Dear colleague,

Three renormalised parameters, a level position $\tilde\epsilon$, a width $\tilde\Delta$ and an interaction $\tilde U$, fix the linear specific heat and the zero-temperature spin and charge susceptibilities of an Anderson impurity. In the Kondo limit they collapse to a single energy. I derive these statements first, then take interaction, level position, temperature and field to small and large values, and end with numbers for a model of your cerium doublet in (La,Ce)Al$_2$.

## The model and its dimensionless ratios

I take one doublet, labelled by a pseudospin $\sigma=\pm1$ (or $\uparrow,\downarrow$) and coupled to a band of noninteracting electrons:

$$H=\sum_{k\sigma}\epsilon_k c^\dagger_{k\sigma}c_{k\sigma}+\sum_\sigma\epsilon_\sigma d^\dagger_\sigma d_\sigma+U d^\dagger_\uparrow d_\uparrow d^\dagger_\downarrow d_\downarrow+V\sum_{k\sigma}\left(c^\dagger_{k\sigma}d_\sigma+d^\dagger_\sigma c_{k\sigma}\right).$$

Energies are measured from the Fermi level, $U\ge0$, and $\epsilon_\sigma=\epsilon_d-\sigma b/2$ with the Zeeman energy $b=g\mu_BB$. The band is flat and infinitely wide, with density of states $\rho_0$ per spin, and gives the level a half-width $\Delta=\pi\rho_0V^2$. The impurities are independent, and thermodynamic quantities are per impurity.

Let $n_\sigma$ be the mean occupation of the level; for this band it is also the number of electrons of spin $\sigma$ that the impurity adds to the system. With $n=n_\uparrow+n_\downarrow$, $m=(n_\uparrow-n_\downarrow)/2$ and the impurity heat capacity $C$, I define

$$\gamma=\lim_{T\to0}\frac CT,\qquad \chi_s=g\mu_B\frac{\partial m}{\partial B},\qquad \chi_c=-\frac{\partial n}{\partial\epsilon_d}.$$

Thus $\chi_s$ is a moment per tesla and contains no $\mu_0$. The susceptibilities are taken at $T=B=0$ unless an argument is shown.

The problem contains five energies: $\Delta$, $U$, the asymmetry $\xi=\epsilon_d+U/2$, $k_BT$ and $b$. They form four ratios,

$$u=\frac{U}{\pi\Delta},\qquad \frac{\xi}{\Delta},\qquad \frac{k_BT}{\Delta},\qquad \frac b\Delta .$$

Each of $\gamma/k_B^2$, $\chi_s/(g\mu_B)^2$ and $\chi_c$ is an inverse energy, and so equals $1/\Delta$ times a function of $u$ and $\xi/\Delta$. Exchanging particles with holes and reversing the spins sends $\xi\to-\xi$ and $n\to2-n$. The three functions are therefore even in $\xi$, and the symmetric model, $\xi=0$, has $n=1$ at every temperature and field.

## Why first order suffices

My premise is a Fermi-liquid ground state: the self-energy $\Sigma(\omega)$ in the retarded Green function $G=[\omega-\epsilon_d+i\Delta-\Sigma(\omega)]^{-1}$ has a real value and a finite real slope at $\omega=0$, where $\omega$ is an energy. Let $\Gamma(0)$ be the full vertex between opposite spins with all energies zero, normalised so that it tends to $U$ at weak coupling. At $T=B=0$ define

$$z=\frac1{1-\Sigma'(0)},\quad \tilde\Delta=z\Delta,\quad \tilde\epsilon=z[\epsilon_d+\Sigma(0)],\quad \tilde U=z^2\Gamma(0).$$

Then $G=z/[\omega-\tilde\epsilon+i\tilde\Delta-\tilde\Sigma(\omega)]$, with the remainder $\tilde\Sigma=z[\Sigma(\omega)-\Sigma(0)-\omega\Sigma'(0)]$. The quasiparticle density of states per spin at the Fermi level, and the dimensionless coupling built from it, are

$$\tilde\rho=\frac{\tilde\Delta/\pi}{\tilde\epsilon^2+\tilde\Delta^2},\qquad \tilde u=\tilde U\tilde\rho .$$

Renormalised perturbation theory expands in $\tilde U$, with counterterms that hold the three parameters at these values in every order.

Two theorems for this Fermi liquid give the static response. The first is the Friedel sum rule at $T=0$,

$$n_\sigma=\frac12-\frac1\pi\arctan\frac{\epsilon_\sigma+\Sigma_\sigma(0)}{\Delta}.\tag{1}$$

The second is the pair of Ward identities that follow from conservation of the electron number of each spin:

$$\frac{\partial\Sigma_\sigma(0)}{\partial\epsilon_\sigma}=\frac1z-1,\qquad \frac{\partial\Sigma_\sigma(0)}{\partial\epsilon_{-\sigma}}=-z\tilde\rho\,\Gamma(0).$$

The derivative of (1) with respect to $\epsilon_\sigma+\Sigma_\sigma(0)$ is $-z\tilde\rho$, so the chain rule gives

$$\delta n_\sigma=-\tilde\rho\,\delta\epsilon_\sigma+\tilde U\tilde\rho^2\,\delta\epsilon_{-\sigma}.\tag{2}$$

Now compare first order in $\tilde U$. A shift $\delta\epsilon_{-\sigma}$ changes the opposite-spin occupation by $-\tilde\rho\,\delta\epsilon_{-\sigma}$, which moves the quasiparticle level of spin $\sigma$ by $-\tilde U\tilde\rho\,\delta\epsilon_{-\sigma}$. Adding the direct shift $\delta\epsilon_\sigma$ and multiplying by $-\tilde\rho$ reproduces (2). Since (2) was obtained without expanding in $U$, the higher orders and their counterterms sum to zero in this response.

Opposite shifts $\mp b/2$ in (2) give $\chi_s$, and equal shifts give $\chi_c$. The linear specific heat of a Fermi liquid is the Sommerfeld value for its quasiparticle density of states, here $2\tilde\rho$. Hence

$$\gamma=\frac{2\pi^2}{3}k_B^2\tilde\rho,\qquad \chi_s=\frac{(g\mu_B)^2}{2}\tilde\rho\,(1+\tilde u),\qquad \chi_c=2\tilde\rho\,(1-\tilde u).\tag{3}$$

The Wilson ratio is

$$R_W=\frac{4\pi^2k_B^2}{3(g\mu_B)^2}\frac{\chi_s}{\gamma}=1+\tilde u .$$

The ground-state energy is concave in any parameter that enters $H$ linearly, so $\chi_c\ge0$ and $R_W\le2$. Equation (1) also gives $\tilde\epsilon=\tilde\Delta\cot(\pi n/2)$ and $\pi\tilde\Delta\tilde\rho=\sin^2(\pi n/2)$. If you know $g$, you can therefore obtain $\tilde\rho$ from $\gamma$, then $\tilde U$ from $R_W$, and finally $\tilde\Delta$ and $\tilde\epsilon$ from $n$.

For all parameter values I define the temperature $T_K$ by

$$\chi_s=\frac{(g\mu_B)^2}{4k_BT_K}.$$

Equation (3) then becomes

$$\tilde U=2\tilde u(1+\tilde u)k_BT_K,\quad \pi\tilde\Delta=2(1+\tilde u)k_BT_K\sin^2\frac{\pi n}2,\quad \frac{1-\tilde u}{1+\tilde u}=k_BT_K\chi_c.\tag{4}$$

The Kondo limit means $n\to1$ and $k_BT_K\chi_c\to0$. In it $\tilde u\to1$, and

$$\tilde U=\pi\tilde\Delta=4k_BT_K,\qquad \gamma=\frac{\pi^2k_B}{6T_K},\qquad R_W=2.\tag{5}$$

## Small and large interaction

To connect the renormalised parameters with $U$ and $\Delta$, I use the Bethe-ansatz solution of the symmetric model with an infinite flat band, in the series form of Zlatić and Horvatić:

$$\chi_s=\frac{(g\mu_B)^2}{2\pi\Delta}F(u),\qquad \chi_c=\frac{2}{\pi\Delta}F(-u),\qquad F(u)=\sum_{p\ge0}C_pu^p,$$

with $C_0=C_1=1$ and $C_p=(2p-1)C_{p-1}-(\pi^2/4)C_{p-2}$.

Put $w=(\pi^2/4-t^2)/2$. The integrals $\int_0^{\pi/2}(w^p/p!)\cos t\,dt$ have the same starting values, and two integrations by parts show that they obey the same recurrence. The series therefore sums to

$$F(u)=\int_0^{\pi/2}e^{uw}\cos t\,dt .\tag{6}$$

At $\xi=0$ we have $\tilde\epsilon=0$ and $\tilde\rho=1/(\pi z\Delta)$. Comparison with (3) gives $F(\pm u)=(1\pm\tilde u)/z$, or

$$z=\frac{2}{F(u)+F(-u)},\qquad \tilde u=\frac{F(u)-F(-u)}{F(u)+F(-u)},\qquad k_BT_K=\frac{\pi\Delta}{2F(u)}.\tag{7}$$

Because $w\ge0$, the function $F$ is positive, smooth and increasing. Thus $\tilde u$ rises steadily with $u$, and weak and strong coupling are joined without a singularity.

**Small $u$.** The recurrence gives $C_2=3-\pi^2/4$ and $C_3=15-3\pi^2/2$. Expanding (7), and using $\tilde U=\pi z\Delta\tilde u$, I find

$$z=1-\left(3-\frac{\pi^2}4\right)u^2+O(u^4),\qquad \tilde u=u-\left(\frac{5\pi^2}4-12\right)u^3+O(u^5),$$

$$\tilde U=U\left[1-(\pi^2-9)u^2+O(u^4)\right].$$

The susceptibilities change at first order, by the factors $1\pm u$. The coefficient $\gamma\propto1/z$ changes at second order.

**Large $u$.** Extend the integral (6) to infinity, where it is Gaussian, and subtract the added piece using $t=\pi/2+y$:

$$F(u)=\sqrt{\frac{\pi}{2u}}\,\exp\left(\frac{\pi^2u}8-\frac1{2u}\right)+\int_0^\infty e^{-uy(\pi+y)/2}\sin y\,dy .$$

Since $|\sin y|\le y$, the last integral is bounded by $4/(\pi^2u^2)$, while the first term grows exponentially. Up to an exponentially small relative correction, $T_K$ therefore equals $T_K^\infty$, where

$$k_BT_K^\infty=\sqrt{\frac{U\Delta}{2}}\,\exp\left(-\frac{\pi U}{8\Delta}+\frac{\pi\Delta}{2U}\right).\tag{8}$$

For the charge response put $t=\pi/2-y$. The weight lies at $y$ of order $1/u$, so I expand $e^{uy^2/2}\sin y\simeq y+uy^3/2$:

$$F(-u)=\int_0^{\pi/2}e^{-uy(\pi-y)/2}\sin y\,dy=\frac{4}{\pi^2u^2}\left[1+\frac{12}{\pi^2u}+O(u^{-2})\right].\tag{9}$$

Call $\eta=1-\tilde u=2-R_W$ the distance from the Kondo limit. The last relation of (4) gives $\eta\simeq2k_BT_K\chi_c$, so

$$\eta\simeq\frac{16\,\Delta\,k_BT_K}{\pi U^2}\left(1+\frac{12\Delta}{\pi U}\right).$$

The other two relations supply the corrections to (5):

$$\pi\tilde\Delta=4k_BT_K\left(1-\frac\eta2\right),\qquad \tilde U=4k_BT_K\left(1-\frac{3\eta}2+\frac{\eta^2}2\right).$$

The charge susceptibility falls as a power of $u$, but $\eta$ contains $T_K$ and falls exponentially.

How large must $u$ be for the renormalised parameters to collapse to a single energy? I plot $\tilde U$, $\pi\tilde\Delta$ and $4k_BT_K$ in units of $\Delta$ at $\xi=0$, from (6) and (7), together with the large-$u$ form $4k_BT_K^\infty$ of (8) and a vertical line where $\tilde u=1/2$. The four curves lie far apart at weak coupling, but at $u=2$ they all lie within 6 per cent of $4k_BT_K$, and beyond that they fall exponentially together, as (5) and (8) require.

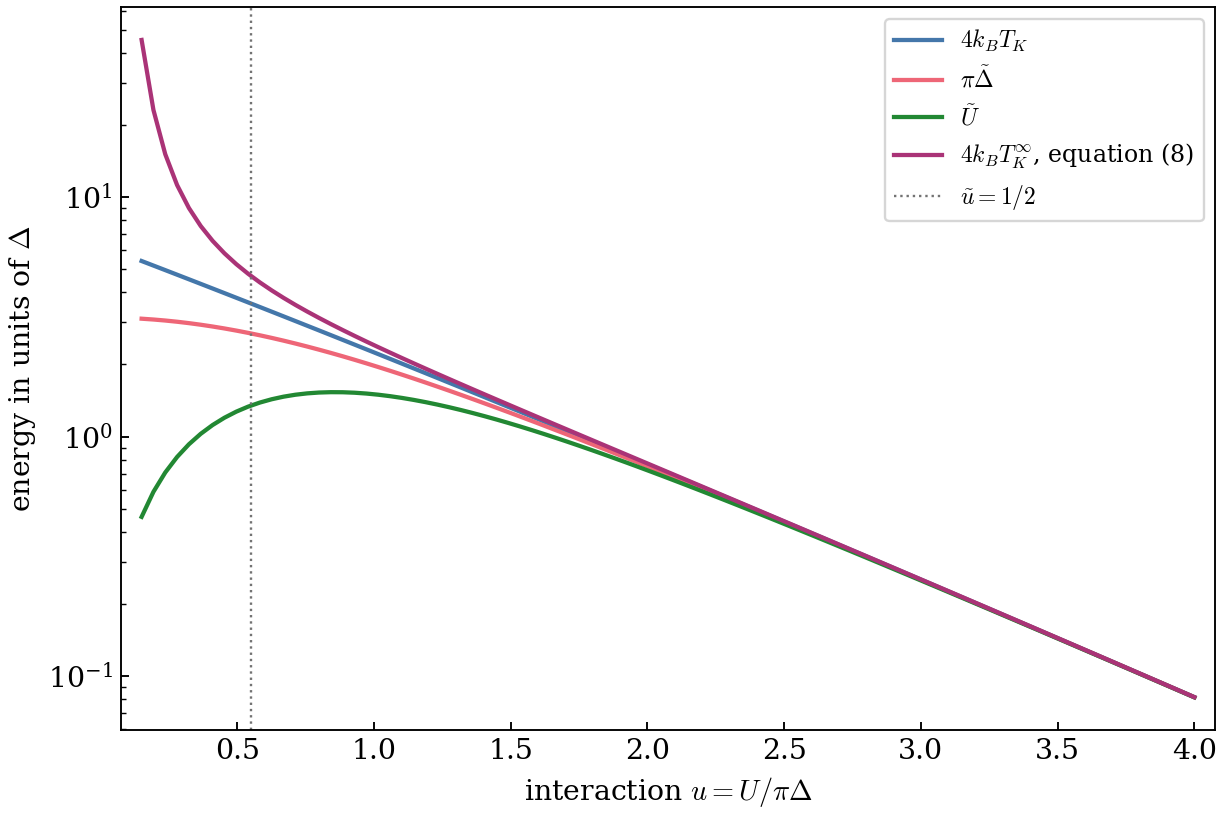

**Crossover.** I place it at $\tilde u=1/2$, where $R_W$ is halfway between its limits. The condition is $F(u)=3F(-u)$, with the root $u$ = 0.550. Equations (6) to (8) give the following values on either side.

| $u$ | $z$ | $\tilde u$ | $k_BT_K/\Delta$ | $T_K^\infty/T_K$ |
|---|---|---|---|---|
| 1/4 | 0.968 | 0.245 | 1.22 | 2.7860 |
| 1 | 0.629 | 0.760 | 0.561 | 1.0721 |
| 2 | 0.239 | 0.962 | 0.191 | 1.0080 |
| 4 | 0.0260 | 0.999 | 0.0204 | 1.0003 |

## Small and large asymmetry

**Small $\xi$.** Since $n-1$ is odd in $\xi$, we have $n=1-\chi_c\xi+O(\xi^3)$, and so

$$\frac{\tilde\epsilon}{\tilde\Delta}=F(-u)\frac{\xi}{\Delta}+O(\xi^3).\tag{10}$$

At $U=0$ the resonance follows the level: $\tilde\rho$ is multiplied by $1/(1+\xi^2/\Delta^2)$, and the crossover lies at $|\xi|=\Delta$. At large $u$, equation (9) reduces the displacement to $\tilde\epsilon/\tilde\Delta\simeq4\Delta\xi/U^2$, which pins the resonance near the Fermi level.

**Local-moment range.** Suppose that both charge excitation energies, $E_\pm=U/2\pm\xi$, are much larger than $\Delta$. To second order in $V$, the doubly occupied and empty states have probabilities $\Delta/(\pi E_+)$ and $\Delta/(\pi E_-)$. Their difference is $n-1$, so

$$\chi_c=\frac\Delta\pi\left(\frac1{E_+^2}+\frac1{E_-^2}\right),$$

which at $\xi=0$ reproduces the leading term of (9).

The Schrieffer–Wolff transformation replaces these excitations by an exchange $J\,\mathbf S\cdot\mathbf s$ between the impurity spin and the band spin at its site. Its dimensionless strength $j_0=\rho_0J$ obeys

$$j_0=\frac{2\Delta}{\pi}\left(\frac1{E_+}+\frac1{E_-}\right),\qquad \frac1{j_0}=\frac{\pi U}{8\Delta}-\frac{\pi\xi^2}{2U\Delta}.$$

Under a reduction of the cutoff $E$, the one-loop scaling law is $dj/d\ln E=-j^2$. Its solution diverges at a scale proportional to $e^{-1/j_0}$, whose exponent at $\xi=0$ is the leading one in (8). I work to leading logarithmic order, dropping the prefactor, and identify this scale with $k_BT_K$:

$$j(E)=\frac1{\ln(E/k_BT_K)}.\tag{11}$$

Asymmetry thus multiplies the exponential factor of $T_K$ by $\exp(\xi^2/\xi_1^2)$, with $\xi_1=\sqrt{2U\Delta/\pi}$. At large $u$ I place the crossover away from the symmetric model at $|\xi|=\xi_1$, where this factor has grown by $e$.

**Large $\xi$.** Let $\epsilon_d\gg\Delta$ at fixed $U/\epsilon_d$, so that the level is nearly empty. To leading order $z=1$, $\tilde\epsilon=\epsilon_d$, $n=2\Delta/(\pi\epsilon_d)$ and $\tilde\rho=\Delta/(\pi\epsilon_d^2)$.

The vertex is that of the isolated empty level. Its pair propagator at zero energy is $-1/(2\epsilon_d+U)$, and this equals $P+P\,\Gamma(0)P$ with $P=-1/(2\epsilon_d)$. Therefore

$$\tilde U=\frac{2\epsilon_dU}{2\epsilon_d+U},\qquad R_W-1=\frac{2\Delta U}{\pi\epsilon_d(2\epsilon_d+U)}.$$

The Wilson ratio returns to 1 even when $U\gg\Delta$. The nearly full level follows from the replacement $\epsilon_d\to-\epsilon_d-U$.

## Small and large temperature and field

Here I set $\xi=0$ and add the resistivity to the observables. I assume that the impurities are the sole scatterers and scatter isotropically, at a rate proportional to $\mathcal T(\omega)=-\Delta\,\mathrm{Im}\,G$. The resistivity divided by its value at $T=B=0$ is then $r=1/\langle1/\mathcal T\rangle$. The average runs over spin and over energy with the weight $-\partial f/\partial\omega$, where $f$ is the Fermi function.

**Low temperature.** To order $\omega^2$ and $T^2$, the damping in a Fermi liquid is given by the golden rule with the full vertex. Writing $f_1=f(x)$, $f_2=f(y)$ and $f_3=f(x+y-\omega)$,

$$-\mathrm{Im}\,\tilde\Sigma=\pi\tilde U^2\tilde\rho^3\iint\left[(1-f_1)(1-f_2)f_3+f_1f_2(1-f_3)\right]dx\,dy=\frac{\tilde u^2}{2\tilde\Delta}\left(\omega^2+\pi^2k_B^2T^2\right).$$

The real part of $\tilde\Sigma$ is odd in $\omega$ and has its linear term removed, so it does not enter $\mathcal T$ at this order:

$$\mathcal T\simeq1-\frac{\omega^2}{\tilde\Delta^2}-\frac{\tilde u^2}{2\tilde\Delta^2}\left(\omega^2+\pi^2k_B^2T^2\right).$$

With $\langle\omega^2\rangle=\pi^2k_B^2T^2/3$ this gives $r\simeq1-(\pi^2/3)(1+2\tilde u^2)(k_BT/\tilde\Delta)^2$. In the Kondo limit, two thirds of the $T^2$ term come from the damping and one third from the shape of the resonance.

**Low field.** At $T=0$ the phase shifts are $\pi n_\sigma=\pi/2+\sigma\pi m$. Both spins have $\mathcal T=\sin^2\pi n_\sigma$ at the Fermi level, so $r=\cos^2\pi m$ at any field. For small fields $m=b/(4k_BT_K)$. Eliminating $\tilde\Delta$ with (4), I collect the two quadratic terms:

$$r\simeq1-c_T\left(\frac T{T_K}\right)^2-c_B\left(\frac b{k_BT_K}\right)^2,\qquad c_T=\frac{\pi^4(1+2\tilde u^2)}{12(1+\tilde u)^2},\qquad c_B=\frac{\pi^2}{16}.\tag{12}$$

At weak coupling $c_T\simeq(\pi^4/12)(1-2u)$, and near the Kondo limit $c_T\simeq(\pi^4/16)(1-\eta/3)$. The ratio $c_T/c_B$ is independent of $T_K$ and equals $\pi^2$ at $\tilde u=1$. It also equals $\pi^2$ at $\tilde u=1/5$, so this ratio alone does not tell these two cases apart.

**Above the Kondo scale.** Take large $u$ and $k_BT_K\ll E\ll U$, where $E$ is the larger of $k_BT$ and $b$, and expand in the coupling (11). An impurity spin pointing up presents the potential $\sigma J/4$ to the band. This displaces $-\sigma j/4$ electrons of spin $\sigma$ and leaves a total spin $m=1/2-j/4$. At $T=0$, therefore,

$$m\simeq\frac12-\frac1{4\ln(b/k_BT_K)},\qquad r\simeq\frac{\pi^2}{16\ln^2(b/k_BT_K)}.\tag{13}$$

At $B=0$ the Curie constant contains the square of the same reduced moment, which gives a factor $1-j$. The Born rate is $\mathcal T=\pi^2j^2\,\overline{(\mathbf S\cdot\mathbf s)^2}$, and the average over two unpolarised spins 1/2 is $3/16$. Hence

$$\chi_s(T)\simeq\frac{(g\mu_B)^2}{4k_BT}\left[1-\frac1{\ln(T/T_K)}\right],\qquad r\simeq\frac{3\pi^2}{16\ln^2(T/T_K)}.\tag{14}$$

**Crossovers.** I locate these by extrapolating the limiting forms. The free Curie law meets the zero-temperature susceptibility at $T=T_K$, and the linear magnetisation meets $m=1/2$ at $b=2k_BT_K$. In the Kondo limit the two parabolas in (12) extrapolate to zero at $T=4T_K/\pi^2$ and at $b=4k_BT_K/\pi$.

**Above the charge scale.** For $k_BT\gg\Delta$ I use the isolated level, whose singly occupied states lie $U/2$ below the empty and doubly occupied ones:

$$\chi_s(T)=\frac{(g\mu_B)^2}{4k_BT}\,\frac1{1+e^{-U/2k_BT}}.$$

For $k_BT\gg U$ the last factor becomes $\tfrac12[1+U/(4k_BT)]$. For $U\gg\Delta$, the Curie constant therefore doubles on cooling around $k_BT=U/2$, where the moment forms, and the moment is screened around $T_K$. By (8), the ratio of these two scales grows exponentially with $u$.

For $b\gg U,\Delta$ at $T=0$, the two spin levels lie at $\mp(b+U)/2$. Equation (1) then gives $m\simeq1/2-2\Delta/[\pi(b+U)]$, so the logarithmic approach to saturation ends in a power law.

## Numbers for a model cerium doublet

For your (La,Ce)Al$_2$ setting I take a model doublet in a metallic host. All its parameters are assumed, and the results belong to the model, not to the alloy.

I assume one $f$ electron with total angular momentum 5/2 and Landé factor 6/7. Of its states I keep the doublet $\sqrt{1/6}\,|{\pm5/2}\rangle-\sqrt{5/6}\,|{\mp3/2}\rangle$ and omit the rest. The mean projection of the angular momentum has magnitude 5/6, so $g=2\cdot\frac67\cdot\frac56=\frac{10}{7}$. I further assume $\xi=0$, $U$ = 5 eV and $\Delta$ = 0.2 eV. Then $u$ = 7.96, on the strong-coupling side of the crossover, and equations (3), (6) and (7) give:

| Quantity | Model value |
|---|---|
| $z$ | 2.61 × 10⁻⁴ |
| $T_K$ | 0.476 K |
| $\pi\tilde\Delta$ | 0.164 meV |
| $\tilde U$ | 0.164 meV |
| $\eta=2-R_W$ | 2.02 × 10⁻⁶ |
| $\gamma$ per mole of impurities | 28.7 J/(mol K²) |
| $\chi_s$ | 0.720 $\mu_B$/T |
| $\chi_c$ | 0.0246 eV⁻¹ |

The magnetisation crosses over at 0.992 T. The quadratic terms of (12) lower the resistivity by one per cent at 0.0193 K in zero field, or at 0.0632 T at zero temperature.

On the other side of the crossover, at 20 K and zero field, the leading-logarithm formulas (14) give 0.73 of the free Curie susceptibility and $r$ = 0.13. At 10 T and zero temperature, (13) gives a moment $g\mu_Bm$ of 0.60 $\mu_B$, against the saturation value of 0.71 $\mu_B$.

The asymmetry scale is $\xi_1$ = 0.798 eV, below $U/2$ = 2.50 eV. An assumed shift $\xi$ = 0.5 eV multiplies the exponential factor of $T_K$ by 1.48, while the linear term of (10) displaces the resonance by 0.019 of its half-width.

The sensitivity to hybridisation at fixed $U$ follows from (8):

$$\frac{\partial\ln T_K^\infty}{\partial\ln\Delta}=\frac12+\frac{\pi U}{8\Delta}+\frac{\pi\Delta}{2U}.$$

Its value here is 10.4. Raising $\Delta$ to an assumed 0.21 eV moves $T_K$ to 0.781 K, and by (5) both $\gamma$ and $\chi_s$ fall in inverse proportion.

Conversely, different bare parameters can share one Kondo scale. An assumed $U$ = 2.5 eV with $\Delta$ = 0.107 eV has the same $T_K$ and $\chi_s$ as the tabulated model, and its $\gamma$ differs by a relative amount of 1.2 × 10⁻⁶. Its charge susceptibility is 0.0537 eV⁻¹, against 0.0246 eV⁻¹ in the table. In the symmetric Kondo regime, your $\gamma$ and $\chi_s$ thus determine $T_K$ and test $R_W=2$, while $\chi_c\simeq8\Delta/(\pi U^2)$ supplies the second relation that, with (8), separates $U$ from $\Delta$.